Appendix: Shift of the germanium content caused by dopant site blocking

1. Notation and premises

A Si₁₋ₓGeₓ layer is grown from silane (SiH₄) and germane (GeH₄), once without a dopant and once with a dopant that occupies part of the growing surface. The subscript 0 marks the undoped growth, and the subscripts G and S mark germane and silane. The germanium content x is the number of Ge atoms in the solid divided by the number of Si and Ge atoms together, so dopant atoms do not enter it. We take 0 < x₀ < 1. The quantity to be derived is

Λ = [x/(1 − x)] / [x₀/(1 − x₀)],   (A1)

the Ge:Si ratio of the doped solid divided by that of the undoped solid. The premises are as follows.

P1 (sites). The surface has N equivalent sites per unit area. Each site is blocked by a dopant atom, carries a hydrogen atom, or is free. The fractions of all sites in these three states are q, θ_H and θ. A deposited Si or Ge atom becomes part of the surface and presents a site of its own, so that N stays constant. The blocking coverage q is a given steady value with 0 ≤ q < 1, and it is zero in the undoped growth.

P2 (random occupation). The states of different sites are statistically independent, and the three probabilities are the same on every site.

P3 (adsorption rule). A germane molecule that strikes the surface addresses a group of m sites, selected without regard to their states. It adsorbs with probability s_G if all m are free, and is reflected otherwise. Silane follows the same rule with n sites and probability s_S. The site requirements m and n are positive integers. The probabilities s_G and s_S may depend on temperature, but not on the coverages or on the Ge content of the surface.

P4 (gas). The gas at the surface is ideal and has a Maxwell velocity distribution at the growth temperature T. This temperature and the partial pressures p_G and p_S at the surface are the same in both growths.

P5 (steady incorporation). Growth is stationary. Each adsorbed molecule leaves its Si or Ge atom in the layer, and no Si or Ge is lost by desorption or etching.

P6 (other coverages). Hydrogen occupies the same fraction h < 1 of the unblocked sites in both growths.

Premise P6 defines what is meant by holding the other coverages fixed: they are counted per unblocked site. It is first used at the end of Section 5, and Section 7 replaces it by two other conditions.

2. Probability of finding a free group of sites

The three states of P1 exclude one another and exhaust the possibilities, so

q + θ_H + θ = 1.   (A2)

A fraction 1 − q of the sites is unblocked, and a fraction h of these carries hydrogen. Hence θ_H = (1 − q)h, and substitution in (A2) gives

θ = (1 − q)(1 − h).   (A3)

For the undoped surface this reduces to θ₀ = 1 − h₀, and the hydrogen coverage of that surface is h₀.

Consider a specified group of j sites. Each of them is free with probability θ. By P2 the probability that all are free is the product of the j separate probabilities:

W_j = θ^j = (1 − q)^j (1 − h)^j.   (A4)

The first factor is the probability that the group contains no dopant atom. The second is the probability that a group without a dopant atom contains no hydrogen either. One dopant atom anywhere in the group prevents adsorption, and for q > 0 the probability (1 − q)^j of avoiding this falls as the group grows.

3. Adsorption fluxes

A gas of molecular mass M and partial pressure p has the number density p/(k_B T), where k_B is the Boltzmann constant. By P4 the velocity component w directed towards the surface is distributed as

f(w) = [M/(2πk_B T)]^(1/2) exp[−Mw²/(2k_B T)].

Molecules with a given w > 0 reach the surface within a time dt if they start within a distance w dt of it. The number that strike unit area in unit time is therefore the density times the integral of w f(w) over positive w. The integral of w exp[−Mw²/(2k_B T)] from zero to infinity equals k_B T/M, so the impingement flux is

F = [p/(k_B T)] [M/(2πk_B T)]^(1/2) (k_B T/M) = p/(2πM k_B T)^(1/2).   (A5)

By P3 the adsorption flux of either gas is the product of three factors: its impingement flux, the probability (A4) that the addressed group is free, and the probability of adsorption on a free group. With j = m for germane and j = n for silane,

J_G = a_G θ^m,   J_S = a_S θ^n,   (A6)

where a_G = s_G F_G and a_S = s_S F_S are the adsorption fluxes on a wholly free surface. The impingement fluxes are fixed by P4 and the adsorption probabilities by P3. Thus a_G and a_S have the same values in the doped and the undoped growth.

4. Composition of the solid

Let Γ_Ge and Γ_Si be the numbers of Ge and Si atoms per unit area in the surface region, that is, adsorbed but not yet buried. Let J be the number of Si and Ge atoms buried per unit area and time. By the definition of x, a fraction x of these is Ge. Each molecule supplies one atom and P5 excludes losses to the gas, so conservation of the two elements reads

dΓ_Ge/dt = J_G − xJ,   dΓ_Si/dt = J_S − (1 − x)J.   (A7)

In stationary growth both derivatives vanish. Adding the two equations then gives J = J_G + J_S, and dividing xJ = J_G by (1 − x)J = J_S gives

x/(1 − x) = J_G/J_S.   (A8)

The inventories Γ_Ge and Γ_Si have dropped out. Equation (A8) therefore holds whether or not the surface region is richer in Ge than the buried solid. Inserting (A6), and (A5) for each gas, we obtain

x/(1 − x) = K θ^(m−n),   K = a_G/a_S = (s_G p_G/s_S p_S)(M_S/M_G)^(1/2).   (A9)

The constant K contains the gas composition, the molecular masses and the adsorption probabilities. The state of the surface enters through the single factor θ^(m−n).

5. The blocking law

Equation (A9) applies to both growths with the same K. For the undoped one it reads x₀/(1 − x₀) = K θ₀^(m−n). Dividing (A9) by this relation removes K and leaves

Λ = u^(m−n),   u = θ/θ₀.   (A10)

Here u is the free-site fraction of the doped surface relative to that of the undoped surface. By (A3),

u = (1 − q)(1 − h)/(1 − h₀).   (A11)

Up to this point P1 to P5 have been used. Premise P6 now sets h = h₀, so that the hydrogen factors cancel and u = 1 − q. The result is

[x/(1 − x)] / [x₀/(1 − x₀)] = (1 − q)^(m−n).   (A12)

For 0 < q < 1 the base 1 − q lies between zero and one, and x/(1 − x) increases with x. Three cases follow. If m < n, the exponent is negative, Λ exceeds one and the doped layer is richer in Ge. If m > n, Λ is below one and the doped layer is poorer in Ge. If m = n, then Λ = 1 and x = x₀ at every q: equal site requirements give no shift, because both fluxes are multiplied by the same factor. This last statement follows already from (A10), so it holds for any change in hydrogen coverage and does not need P6.

6. Size of the shift and change of the growth rate

Solving (A1) for x gives

x = Λx₀/[1 + x₀(Λ − 1)],   (A13)

and subtracting x₀ gives the shift

Δx = x − x₀ = x₀(1 − x₀)(Λ − 1)/[1 + x₀(Λ − 1)].   (A14)

To follow its dependence on coverage, write ν = n − m. The logarithm of (A12) is

ln[x/(1 − x)] = ln[x₀/(1 − x₀)] − ν ln(1 − q).

The derivative of the left side with respect to x is 1/[x(1 − x)], and that of the right side with respect to q is ν/(1 − q). Hence

dx/dq = ν x(1 − x)/(1 − q).   (A15)

For ν ≠ 0 the content thus changes monotonically with coverage, in the direction given by the sign of ν. Differentiating once more, and using (A15) for the derivative of x, gives

d²x/dq² = ν x(1 − x)[1 + ν(1 − 2x)]/(1 − q)².

Evaluating both derivatives at q = 0, where x = x₀, yields the Taylor expansion

Δx = ν x₀(1 − x₀){q + [1 + ν(1 − 2x₀)] q²/2} + O(q³).   (A16)

The coefficient of the linear term is largest in magnitude at x₀ = 1/2, where that term is νq/4.

At finite coverage the largest shift is found by varying x₀ at fixed Λ ≠ 1. The shift (A14) vanishes at x₀ = 0 and at x₀ = 1 and keeps one sign between them. From (A13), ∂x/∂x₀ = Λ/[1 + x₀(Λ − 1)]², and Δx is stationary where this derivative equals one. That requires 1 + x₀(Λ − 1) = √Λ, whose solution is x₀ = 1/(1 + √Λ). At this point (A13) gives x = √Λ/(1 + √Λ). Every starting composition therefore obeys

|Δx| ≤ |√Λ − 1|/(√Λ + 1).   (A17)

The shift can be cancelled through the gas composition. By (A9), x keeps its undoped value if K θ^(m−n) is unchanged. With q and h held at their values, this requires that the ratio p_G/p_S be multiplied by (1 − q)^(n−m).

The total deposition flux follows from the same equations. By (A6) the germane flux is u^m times its undoped value x₀J₀, and the silane flux is u^n times its undoped value (1 − x₀)J₀. Their sum gives

J/J₀ = g(u),   g(u) = x₀u^m + (1 − x₀)u^n.   (A18)

If the solid contains ρ atoms of Si and Ge per unit volume, its growth rate is v = J/ρ. Under P6, u = 1 − q, and both terms of g fall as q rises. Blocking thus lowers the deposition flux for every m and n, including m = n. When it enriches the layer in Ge, it does so by reducing the Si flux more strongly than the Ge flux.

The two partial fluxes also give a relation that contains no coverage. They obey xJ/(x₀J₀) = u^m and (1 − x)J/[(1 − x₀)J₀] = u^n. For u ≠ 1, taking logarithms and dividing eliminates u:

ln[xJ/(x₀J₀)] / ln{(1 − x)J/[(1 − x₀)J₀]} = m/n.   (A19)

Under P1 to P5, the compositions and deposition fluxes of one doped and one undoped layer therefore determine the ratio of the site requirements.

7. Other conditions on the hydrogen coverage

Equations (A10), (A13), (A14) and (A18) do not depend on P6. A different condition on the hydrogen changes the value of u that is to be inserted in them.

Suppose first that the hydrogen coverage θ_H, counted per total site, is held at its undoped value h₀. Every blocked site is then taken from the free sites. Equation (A2) gives θ = 1 − h₀ − q, and so

u = 1 − q/(1 − h₀),   Λ = [1 − q/(1 − h₀)]^(m−n),   (A20)

for q < 1 − h₀. This has the form of (A12), with q replaced by the blocked fraction of the sites that were free in the undoped growth.

Suppose next that the hydrogen coverage is set by its own steady balance, according to the following premise in place of P6.

P7 (hydrogen balance). Each adsorbed germane or silane molecule passes its four hydrogen atoms to surface sites, in steps that follow adsorption and do not limit its rate. The model has no other source of surface hydrogen. Hydrogen leaves as H₂ from pairs of neighbouring hydrogen-covered sites, with a rate constant that is the same in both growths.

By P2 a given pair of sites is covered by hydrogen with probability θ_H². The flux of desorbing H₂ is then k_d N θ_H², where the rate constant k_d includes the number of pairs per site. Four atoms make two H₂ molecules for each Si or Ge atom deposited, so the steady state requires

2J = k_d N θ_H².   (A21)

For the undoped growth this reads 2J₀ = k_d N h₀². Dividing the two relations and using (A18) gives θ_H = h₀ √g(u). Inserting this and θ = (1 − h₀)u in (A2) gives

1 − q = (1 − h₀)u + h₀ √g(u).   (A22)

The right side increases strictly with u, from zero at u = 0 to one at u = 1. For each q between zero and one there is consequently one solution, and it lies between zero and one. By (A10), the direction of the shift is again given by the sign of n − m.

Equation (A22) can be rearranged to 1 − q − u = h₀[√g(u) − u]. Both √g(u) and u lie between zero and one, so u differs from 1 − q by at most h₀. The law (A12) is therefore recovered in the limit h₀ → 0 at fixed q.

When neither m nor n exceeds 2, the solution can be bracketed more closely. For u ≤ 1 both u^m and u^n are then at least u², so that u ≤ √g(u) ≤ 1. Inserting each of these bounds in (A22) gives

1 − q/(1 − h₀) ≤ u ≤ 1 − q.   (A23)

For such site requirements the shift under P7 is at least as large in magnitude as that given by (A12). Where (A20) is defined, the shift is no larger in magnitude than that given by (A20).

For small q and any m and n, expand (A22) about u = 1. The slope of g there is the mean site requirement μ = x₀m + (1 − x₀)n, and the slope of √g is μ/2. To first order q = D(1 − u), with D = 1 − h₀ + h₀μ/2. Since ln Λ = −ν ln u, it follows that

ln Λ = νq/D + O(q²).   (A24)

Equation (A12) gives ln Λ = νq + O(q²). The hydrogen balance thus multiplies the initial slope of the shift by 1/D, a factor above one for μ < 2, equal to one for μ = 2 and below one for μ > 2.

The ranges of validity are those of the premises used. Equation (A12) holds under P1 to P6, equation (A20) under P1 to P5 at fixed θ_H, and equations (A22) and (A24) under P1 to P5 together with P7. The bounds (A23) hold under P1 to P5 and P7 when neither m nor n exceeds 2.

8. Numerical illustration: phosphorus-doped SiGe

Consider a model layer grown at 500 °C (T = 773.15 K), with the gas set to give Si0.5Ge0.5 in the absence of dopant, so that x₀ = 0.5. The silane pressure is p_S = 2 Pa, and the molecular masses are M_S = 32.1 amu and M_G = 76.6 amu. Phosphorus is the blocking species.

The following are assumed parameters of the model: site requirements m = 1 and n = 2; a phosphorus coverage q = 0.2; adsorption probabilities s_S = 0.001 and s_G = 0.005; a site density N = 7 × 10¹⁴ cm⁻²; a desorption constant k_d = 10 s⁻¹ at this temperature; and an atomic density ρ = 5 × 10²² cm⁻³ in both layers. The results below rest on these values and belong to the model, not to the real alloy.

The undoped surface is fixed by the balance (A21). Equations (A5) and (A6) give a_S = 3.34 × 10¹⁵ cm⁻² s⁻¹. With n = 2 the total flux is J₀ = a_S θ₀²/(1 − x₀), and the hydrogen coverage is 1 − θ₀. Inserting both in (A21) and taking the square root gives

θ₀/(1 − θ₀) = [k_d N(1 − x₀)/(2a_S)]^(1/2).   (A25)

Hence θ₀ = 0.420 and h₀ = 0.580. The deposition flux is J₀ = 1.18 × 10¹⁵ cm⁻² s⁻¹ and the growth rate is v₀ = 0.236 nm/s. By (A9) the chosen x₀ requires K = 0.420, which corresponds to a germane pressure p_G = 0.259 Pa.

Now add phosphorus at the same pressures, with h fixed as in P6. The germane flux falls to 0.800 of its undoped value and the silane flux to 0.640 of its undoped value. Equation (A12) gives Λ = 1/(1 − q) = 1.25. For x₀ = 1/2, equation (A13) becomes x = 1/(2 − q) = 0.556, a shift of Δx = 0.0556. The two terms of the expansion (A16) give 0.0550, and the upper bound (A17) is 0.0557. By (A18) the growth rate falls to 0.720 of its undoped value. At the same q and h, lowering the germane pressure to 0.207 Pa would restore x₀.

The table compares this case, at the original pressures, with the two conditions of Section 7. The row for the hydrogen balance uses the numerical root of (A22).

Condition                  u        h        Λ        x        v (nm/s)
Undoped                    1        0.580    1        0.500    0.236
Fixed h, (A12)             0.800    0.580    1.250    0.556    0.170
Hydrogen balance, (A22)    0.767    0.597    1.303    0.566    0.160
Fixed θ_H, (A20)           0.523    0.725    1.910    0.656    0.094

The result of the hydrogen balance lies between the other two doped cases, as (A23) requires. Here μ = 1.5 and D = 0.855, so the balance multiplies the initial slope of the shift by 1.17. In this model, blocking 20 % of the sites with phosphorus raises the germanium content from 50.0 % to 55.6 % when hydrogen keeps its share of the unblocked sites, and to 56.6 % when that share follows the hydrogen balance.

The germanium content x is plotted against the phosphorus coverage q for the three conditions on the hydrogen, with m = 1, n = 2, x₀ = 0.5 and h₀ = 0.580 held fixed. All three curves rise from x₀, and that of the hydrogen balance lies between the other two, close to the blocking law (A12). At fixed θ_H the content rises much faster and tends to one as q approaches 1 − h₀ = 0.420, where no free sites remain.

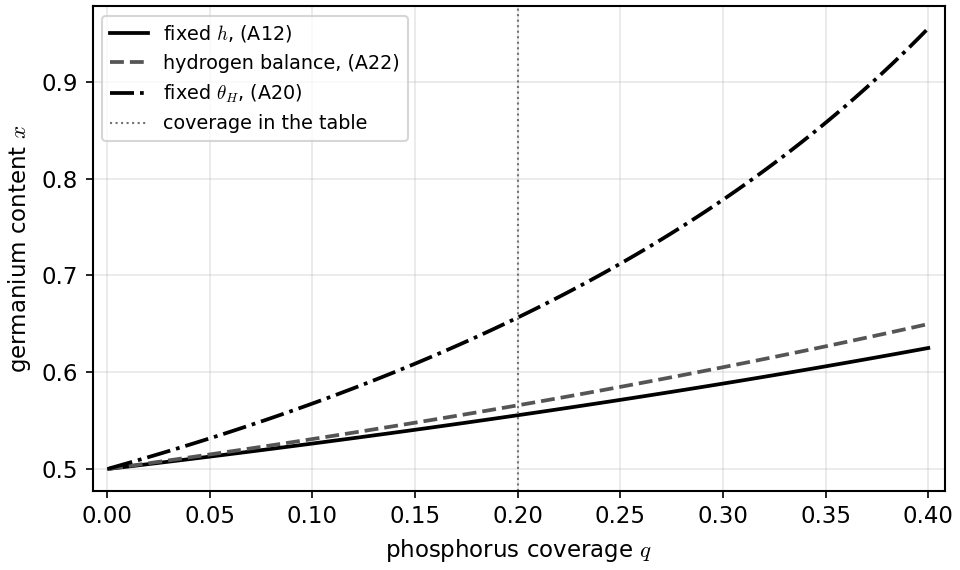

